Kisliuk's sticking law for a mobile precursor: nitrogen on tungsten

Student: Suppose a fraction θ of the sites on a tungsten surface already holds nitrogen. An arriving molecule meets an empty site with probability 1 − θ. Why is the sticking probability not simply s = s₀(1 − θ)?

Lecturer: That line follows if each molecule gets a single try. I want to let it try again: it may first be held weakly, in a mobile precursor state, and move from site to site until it is captured or leaves. Let me fix the terms. The sticking probability s is the probability that a molecule striking the surface ends up chemisorbed, and s₀ is its value at θ = 0. The premises are these.

1. One site takes up one whole N₂ molecule in the chemisorbed state and is then filled. Chemisorbed molecules stay where they are. θ is the filled fraction of the sites.

2. A molecule striking the surface is trapped in the precursor state with probability α > 0, the same over empty and filled sites. Otherwise it returns to the gas at once.

3. Every site the precursor visits, the first included, is drawn at random. It is filled with probability θ and empty with probability 1 − θ, whatever was visited before. θ stays constant during the walk of one molecule.

4. A visit to an empty site ends in capture with probability c > 0, in desorption with probability d, or in a hop with probability 1 − c − d. A visit to a filled site ends in desorption with probability f or in a hop with probability 1 − f. The numbers c, d and f do not depend on θ.

Student: Premise 1 worries me. What if the nitrogen molecule splits and its atoms need two sites?

Lecturer: Then "site" must mean the whole place that the molecule occupies, and filling one such place must not block another. If two neighbouring sites had to be empty together, the factor 1 − θ for finding a place would no longer follow from premise 3. We are deriving the law for the one-place model.

Student: Fine. How do you deal with a walk that could have any number of hops?

Lecturer: Start with one visit. The probability h that it ends in a hop is the sum over the two kinds of site:

h = (1 − θ)(1 − c − d) + θ(1 − f).

Multiply out. The terms without c, d and f add up to (1 − θ) + θ = 1, so

h = 1 − D, with D = (1 − θ)(c + d) + θf.

D is the probability that a visit ends the walk, by capture or by desorption. The probability that a visit ends in capture is (1 − θ)c, because the site must be empty and the capture must then occur.

Student: But a molecule that has just hopped off a filled site has had bad luck. Does that not change its chances on the next visit?

Lecturer: Premise 3 says it does not. The next site is drawn afresh, so each visit has the same h and the same capture probability. To be captured on visit n + 1, a trapped molecule must hop n times and then be captured, which has probability hⁿ(1 − θ)c. These events exclude one another for different n, so their probabilities add:

P = (1 − θ)c (1 + h + h² + …).

Here P is the probability that a trapped molecule is eventually captured.

Student: Does that series converge? If the molecule hops nearly every time, the sum could grow without bound.

Lecturer: Take 0 ≤ θ < 1. Since c > 0, the term (1 − θ)(c + d) is positive, so D > 0 and 0 ≤ h < 1. The geometric series then has the sum 1/(1 − h) = 1/D, and

P = (1 − θ)c / [(1 − θ)(c + d) + θf].

Student: Can I get this without the series?

Lecturer: Yes. Look at the first visit. Either it ends in capture, with probability (1 − θ)c, or it ends in a hop, with probability h, after which the molecule faces the same situation as at the start. Desorption contributes nothing. Hence

P = (1 − θ)c + hP,

so (1 − h)P = (1 − θ)c. With 1 − h = D this is the same P.

Student: And the trapping probability α?

Lecturer: A molecule must be trapped before it can be captured, so s = αP:

s = α(1 − θ)c / [(1 − θ)(c + d) + θf].

At θ = 0 this becomes

s₀ = αc/(c + d).

Now divide s by s₀. The factors α and c cancel, and c + d moves into the numerator:

s/s₀ = (1 − θ)(c + d) / [(1 − θ)(c + d) + θf].

Divide numerator and denominator by c + d, which is positive:

s/s₀ = (1 − θ)/(1 − θ + Kθ), with K = f/(c + d).

This is Kisliuk's law. At θ = 1 there is no empty site, so s = 0 directly from the premises.

Student: I would have guessed K = f/d, desorption over filled sites against desorption over empty ones. Why does capture appear in the denominator?

Lecturer: Because K compares how readily the walk ends on the two kinds of site. On a filled site desorption is the one way to end it. On an empty site there are two ways, capture and desorption, with total probability c + d. Your guess fails even in a simple case: let desorption be equally probable on both kinds of site, f = d. You would get 1 for d > 0, but the law gives K = d/(c + d), which is less than 1 because c > 0.

Student: What does K = 1 mean, then? That there is no precursor?

Lecturer: Not necessarily. K = 1 means f = c + d, and then s = s₀(1 − θ), your line from the start. One way to get it is f = 1 and c + d = 1, where no hop ever occurs. But f and c + d can also be equal and less than 1, and then the molecule does hop.

Student: So how far does the precursor lift the sticking above my line?

Lecturer: Subtract your line from the law and use the common denominator:

s/s₀ − (1 − θ) = (1 − θ)[1 − (1 − θ + Kθ)]/(1 − θ + Kθ)
= (1 − K)θ(1 − θ)/(1 − θ + Kθ).

For 0 < θ < 1 the sign is that of 1 − K. The sticking lies above your line for K < 1 and below it for K > 1. The slope says the same at low coverage. The quotient rule gives

d(s/s₀)/dθ = −K/(1 − θ + Kθ)²,

which is −K at θ = 0. A small K therefore means that the first filled sites hardly reduce the sticking.

The smaller K is, the longer the sticking stays high before it falls to zero on the full surface. The curves show s/s₀ from Kisliuk's law against θ, with K held fixed along each one. Your line is the one for K = 1, and the curve for the K above 1 sags below it.

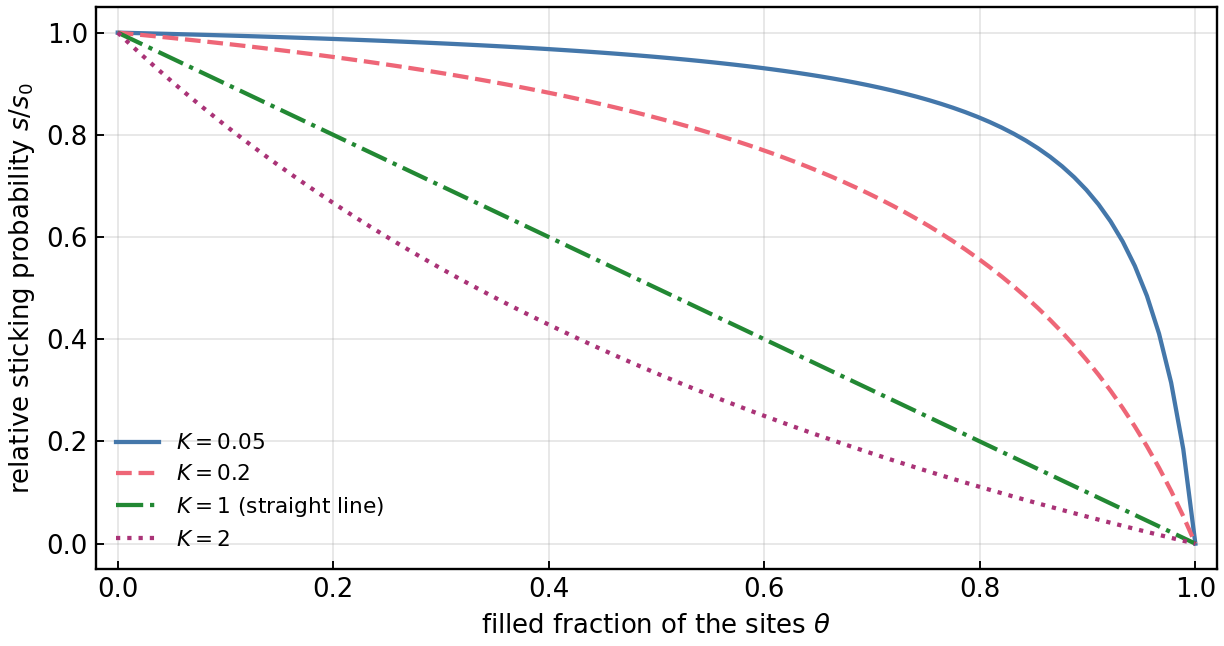

Student: I would like to see what that does to a clean tungsten surface in a vacuum chamber.

Lecturer: Then we need the filling time. Let N be the number of sites per area and J the number of molecules striking unit area per unit time. Chemisorbed molecules stay, by premise 1, so the coverage obeys

N dθ/dt = sJ.

Let the pressure and temperature be constant, so that J is constant, and let θ = 0 at t = 0. Separating the variables up to a coverage Θ < 1 gives

t = [N/(s₀J)] ∫ (1 − θ + Kθ)/(1 − θ) dθ, from 0 to Θ.

The integrand is 1 + Kθ/(1 − θ), and θ/(1 − θ) = 1/(1 − θ) − 1. Integrating term by term,

t = [N/(s₀J)] [(1 − K)Θ − K ln(1 − Θ)].

Student: And J?

Lecturer: For an ideal gas with Maxwellian velocities, the Hertz–Knudsen formula gives J = p/√(2πmkT), where p is the pressure, m the molecular mass, k Boltzmann's constant and T the gas temperature.

Now the numbers. Take nitrogen with m = 28.01 amu at p = 10⁻⁷ Pa and T = 300 K, and ask for the coverage Θ = 0.8. For the model surface I assume N = 10¹⁵ sites per cm², α = 0.75, c = 0.4, d = 0.1 and f = 0.1. The results belong to this model of nitrogen on tungsten, since they rest on those assumed values.

First, K = f/(c + d) = 0.200 and s₀ = αc/(c + d) = 0.600.

At Θ the law gives s/s₀ = 0.556, so s = 0.333. Your straight line would give s = 0.120.

The flux is J = 2.87 × 10¹¹ molecules per cm² and second. The time to reach Θ is then t = 5580 s.

Student: And with my straight line, at the same s₀?

Lecturer: Set K = 1 in the formula for t. The bracket becomes −ln(1 − Θ), and the time is 9330 s. The model surface with the precursor fills to Θ in a fraction 0.598 of that time, because K < 1 here, so that the sticking lies above your line at every coverage between 0 and Θ.